# Delay of the gate transadmittance at inversion coefficient 1

## Question

I have a long-channel n-MOSFET model in saturation, with $L=$ 0.5 µm, $T=$ 300 K and an inversion coefficient of 1. The gate carries a small sinusoidal signal, and I want the small-signal current at the drain end of the channel. To first order in frequency I write

$$y_m=g_m\,(1-j\omega t_1+\dots).$$

What is $t_1$ in moderate inversion, and is there one expression that runs from weak to strong inversion? I know the strong-inversion problem leads to Airy functions, and I would like to reuse it.

## Answer

The strong-inversion mathematics can be reused if $2q$ is replaced by $\chi=1+2q$, where $q$ is the normalised inversion charge. In saturation the drain value is then $\chi_d=1$, and

$$\boxed{t_1=\frac{L^2}{\mu\phi_t}\,\frac{4}{15}\,\frac{\chi_s^2+3\chi_s+1}{(\chi_s+1)^3}}$$

At inversion coefficient 1 this equals $L^2/(10\,\mu\phi_t)$. The tempting slip is to put $\chi_d=0$. Below, the slip is carried through to its wrong answer and then repaired.

### Common ground: model and conventions

Premises: drift and diffusion with constant mobility $\mu$, a constant slope factor $n$, inversion charge linear in surface potential, and local equilibrium at both channel ends. Overlap capacitances and series resistances are left out. Phasors vary as $e^{+j\omega t}$.

Let $\phi_t=k_BT/e$, let $\xi=x/L$ run from source (0) to drain (1), and let the magnitude of the electron charge per area be $2nC_{ox}\phi_t\,q$. The current, counted positive from drain to source, is

$$I=-I_0(1+2q)\frac{\partial q}{\partial \xi}=-\frac{I_0}{4}\frac{\partial \chi^2}{\partial \xi},\qquad I_0=2n\mu C_{ox}\phi_t^2\frac{W}{L}.$$

The term 1 in $1+2q$ is diffusion, the term $2q$ is drift. The inversion coefficient is $IC=I/I_0$ in saturation. Charge conservation gives

$$\tau_0\frac{\partial\chi}{\partial t}=\frac12\frac{\partial^2\chi^2}{\partial\xi^2},\qquad \tau_0=\frac{L^2}{\mu\phi_t}.$$

**Bias point.** In the steady state $\chi_0^2$ is linear in $\xi$:

$$\chi_0^2=\chi_s^2-(\chi_s^2-\chi_d^2)\,\xi .$$

**Small signal.** Write $\chi=\chi_0+\delta\chi\,e^{j\omega t}$ and $u=\chi_0\,\delta\chi$. Linearising gives

$$u''=\theta^2\frac{u}{\chi_0},\qquad \theta^2=j\omega\tau_0,\qquad \delta I=-\frac{I_0}{2}u'.$$

**Ends.** Local equilibrium means $2q+\ln q=(V_P-V)/\phi_t$, with $V=V_S$ or $V_D$ and $dV_P/dV_G=1/n$. A gate signal $\delta V_G$ therefore imposes $u=2q\,\delta V_G/(n\phi_t)$ at each end. In saturation $q_d\to0$, so $u(1)=0$. At zero frequency $u$ is a straight line, which gives $g_m=I_0q_s/(n\phi_t)$. Hence

$$\frac{y_m}{g_m}=-\frac{u'(1)}{u(0)} .$$

**First order.** Put $u=u(0)(1-\xi)+u_1$, with $u_1=0$ at both ends. Multiplying $u_1''$ by $\xi$ and integrating by parts gives $u_1'(1)=\int_0^1\xi u_1''\,d\xi$. To first order in $\theta^2$ this is $\theta^2u(0)\int_0^1\xi(1-\xi)/\chi_0\,d\xi$, so

$$t_1=\tau_0\int_0^1\frac{\xi(1-\xi)}{\chi_0(\xi)}\,d\xi .$$

### Wrong attempt (contains the slip; do not use its result)

> The transistor is saturated, so the inversion charge vanishes at the drain. As in strong inversion, the channel variable vanishes there:
>
> $$\chi_d=0 .$$
>
> The profile becomes $\chi_0=\chi_s\sqrt{1-\xi}$, and
>
> $$t_1=\frac{\tau_0}{\chi_s}\int_0^1\xi\sqrt{1-\xi}\,d\xi=\frac{4}{15}\frac{\tau_0}{\chi_s}.$$
>
> At inversion coefficient 1 the source has $q_s^2+q_s=1$, so $\chi_s=\sqrt5$ and $t_1=4\tau_0/(15\sqrt5)$.

The **wrong** answer is thus $t_1=$ 0.119$\,\tau_0$.

### The symptom

Take the weak-inversion limit, $q_s\to0$ and $\chi_s\to1$. The wrong formula gives $t_1=4\tau_0/15$.

This limit can be solved separately. With $q\ll1$ along the whole channel, $\chi_0=1$ and the small-signal equation is plain diffusion, $u''=\theta^2u$. With $u(1)=0$,

$$u=u(0)\frac{\sinh[\theta(1-\xi)]}{\sinh\theta},\qquad \frac{y_m}{g_m}=\frac{\theta}{\sinh\theta}=1-\frac{\theta^2}{6}+\dots$$

The delay must therefore tend to $\tau_0/6$. The wrong formula exceeds it by the factor $8/5$.

The bias current shows the same fault. The wrong profile carries $I=I_0\chi_s^2/4$. For $\chi_s=\sqrt5$ that is $5I_0/4$, although the inversion coefficient was set to 1. For an empty source end, $\chi_s=1$, it still predicts $I_0/4$.

### The faulty line

The faulty line is $\chi_d=0$. What vanishes at the drain is $q_d$, and therefore

$$\chi_d=1+2q_d=1 .$$

The value $\chi_d=0$ would require $q_d=-1/2$, a negative electron density. The slip deletes the diffusion term at the very end where drift has vanished.

### The mended derivation

Keep $\chi_d$ general for a moment and use $\chi$ as the integration variable. From the linear profile of $\chi_0^2$,

$$\xi=\frac{\chi_s^2-\chi^2}{\chi_s^2-\chi_d^2},\qquad d\xi=-\frac{2\chi\,d\chi}{\chi_s^2-\chi_d^2}.$$

The factor $\chi$ cancels the denominator of the delay integral:

$$t_1=\frac{2\tau_0}{(\chi_s^2-\chi_d^2)^3}\int_{\chi_d}^{\chi_s}(\chi_s^2-\chi^2)(\chi^2-\chi_d^2)\,d\chi .$$

The polynomial integral is $\frac{2}{15}(\chi_s-\chi_d)^3(\chi_s^2+3\chi_s\chi_d+\chi_d^2)$, so

$$t_1=\tau_0\,\frac{4}{15}\,\frac{\chi_s^2+3\chi_s\chi_d+\chi_d^2}{(\chi_s+\chi_d)^3}.$$

For an unsaturated channel this is the delay from a signal on the source to the current at the drain end, because a gate signal then drives both ends. In saturation $u(1)=0$ holds for the gate signal too, and $\chi_d=1$ gives the boxed result.

Both limits come out:

- Weak inversion, $\chi_s\to1$: $t_1\to\frac{4}{15}\cdot\frac58\,\tau_0=\tau_0/6$, in agreement with the diffusion solution.
- Strong inversion, $\chi_s\to\infty$: $t_1\to4\tau_0/(15\chi_s)$. Since $\chi_s\phi_t\to V_P-V_S$ to leading order, this is $4L^2/[15\mu(V_P-V_S)]$.

### Where the Airy functions enter

Let $\Delta=\chi_s^2-\chi_d^2$ and define $w=\chi^{-1}\,du/d\chi$, which is proportional to the small-signal current because $u'=-\Delta w/2$. The small-signal equation becomes

$$\frac{dw}{d\chi}=\kappa^3u,\qquad \frac{d^2w}{d\chi^2}=\kappa^3\chi\,w,\qquad \kappa^3=\frac{4\theta^2}{\Delta^2}.$$

So $w$ is a combination of $\mathrm{Ai}(\kappa\chi)$ and $\mathrm{Bi}(\kappa\chi)$. Dropping diffusion would give the same equation with $2q$ in place of $\chi$; the mapping changes the end values and leaves the equation alone.

The condition $u(1)=0$ means $dw/d\chi=0$ at $\chi_d$. Using the Wronskian $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\,\mathrm{Bi}=1/\pi$ and writing $\mathrm{Ai}'$ and $\mathrm{Bi}'$ through modified Bessel functions, one finds in saturation ($\chi_d=1$, $\chi_s>1$)

$$\frac{y_m}{g_m}=\frac{3\sqrt3\,\Delta}{4\pi\chi_s\left[I_{2/3}(\zeta_s)I_{-2/3}(\zeta_d)-I_{-2/3}(\zeta_s)I_{2/3}(\zeta_d)\right]},$$

$$\zeta_s=\frac{4\theta}{3\Delta}\chi_s^{3/2},\qquad \zeta_d=\frac{4\theta}{3\Delta},\qquad \Delta=\chi_s^2-1 .$$

This holds at every frequency within the stated premises.

### Size of the error in your case

The correct bias relation in saturation is $IC=(\chi_s^2-1)/4$, so $\chi_s=\sqrt{1+4\,IC}=\sqrt5$. Then

$$\frac{\chi_s^2+3\chi_s+1}{(\chi_s+1)^3}=\frac{3(2+\sqrt5)}{8(2+\sqrt5)}=\frac38,\qquad t_1=\frac{4}{15}\cdot\frac38\,\tau_0=\frac{\tau_0}{10}.$$

For an assumed mobility of 400 cm²/(V s), $\tau_0=$ 242 ps. The results for this model transistor, with phase lags $\omega t_1$ at 1 GHz, are:

| | $t_1$ (ps) | first-order phase lag (degrees) |
|---|---:|---:|
| correct, $\chi_d=1$ | 24.2 | 8.70 |
| wrong, $\chi_d=0$ | 28.8 | 10.4 |

The slip makes the delay 19.3 % too long. The full Bessel expression gives a lag of 8.69 degrees at the same frequency, which agrees with the correct first-order value to within 1 %.

The relative error does not depend on the assumed mobility or on $L$:

$$\frac{t_1^{\text{wrong}}}{t_1}=1+\frac{2\chi_s+1}{\chi_s(\chi_s^2+3\chi_s+1)} .$$

The excess falls steadily as $\chi_s$ grows, from $3/5$ in weak inversion towards zero in strong inversion:

| inversion coefficient | correct $t_1/\tau_0$ | wrong $t_1/\tau_0$ | excess (%) |
|---:|---:|---:|---:|
| 0.01 | 0.165 | 0.261 | 58.4 |
| 1 | 0.100 | 0.119 | 19.3 |
| 100 | 0.0133 | 0.0133 | 0.444 |

Both formulas share the leading strong-inversion term $4\tau_0/(15\chi_s)$, so comparing that term alone does not expose the slip. The weak-inversion limit separates them.

The normalised delay $t_1/\tau_0$ is plotted against the inversion coefficient for the correct drain value $\chi_d=1$ and for the slip $\chi_d=0$, with the pure-diffusion limit $1/6$ as a horizontal line. Towards weak inversion the correct curve settles on that line while the wrong one stays well above it, and towards strong inversion the two curves merge.

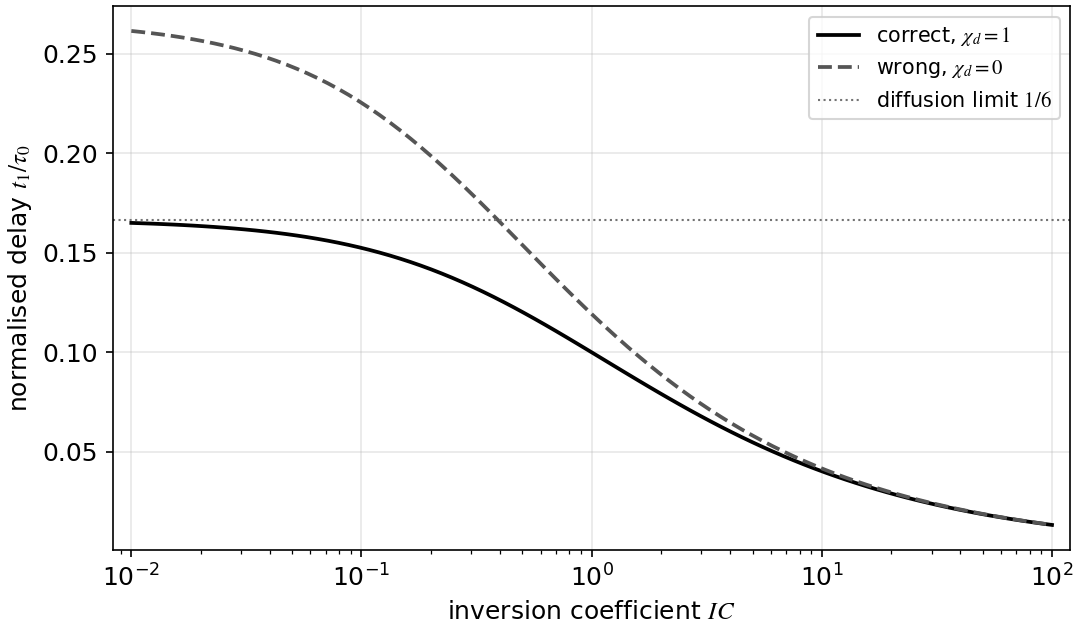

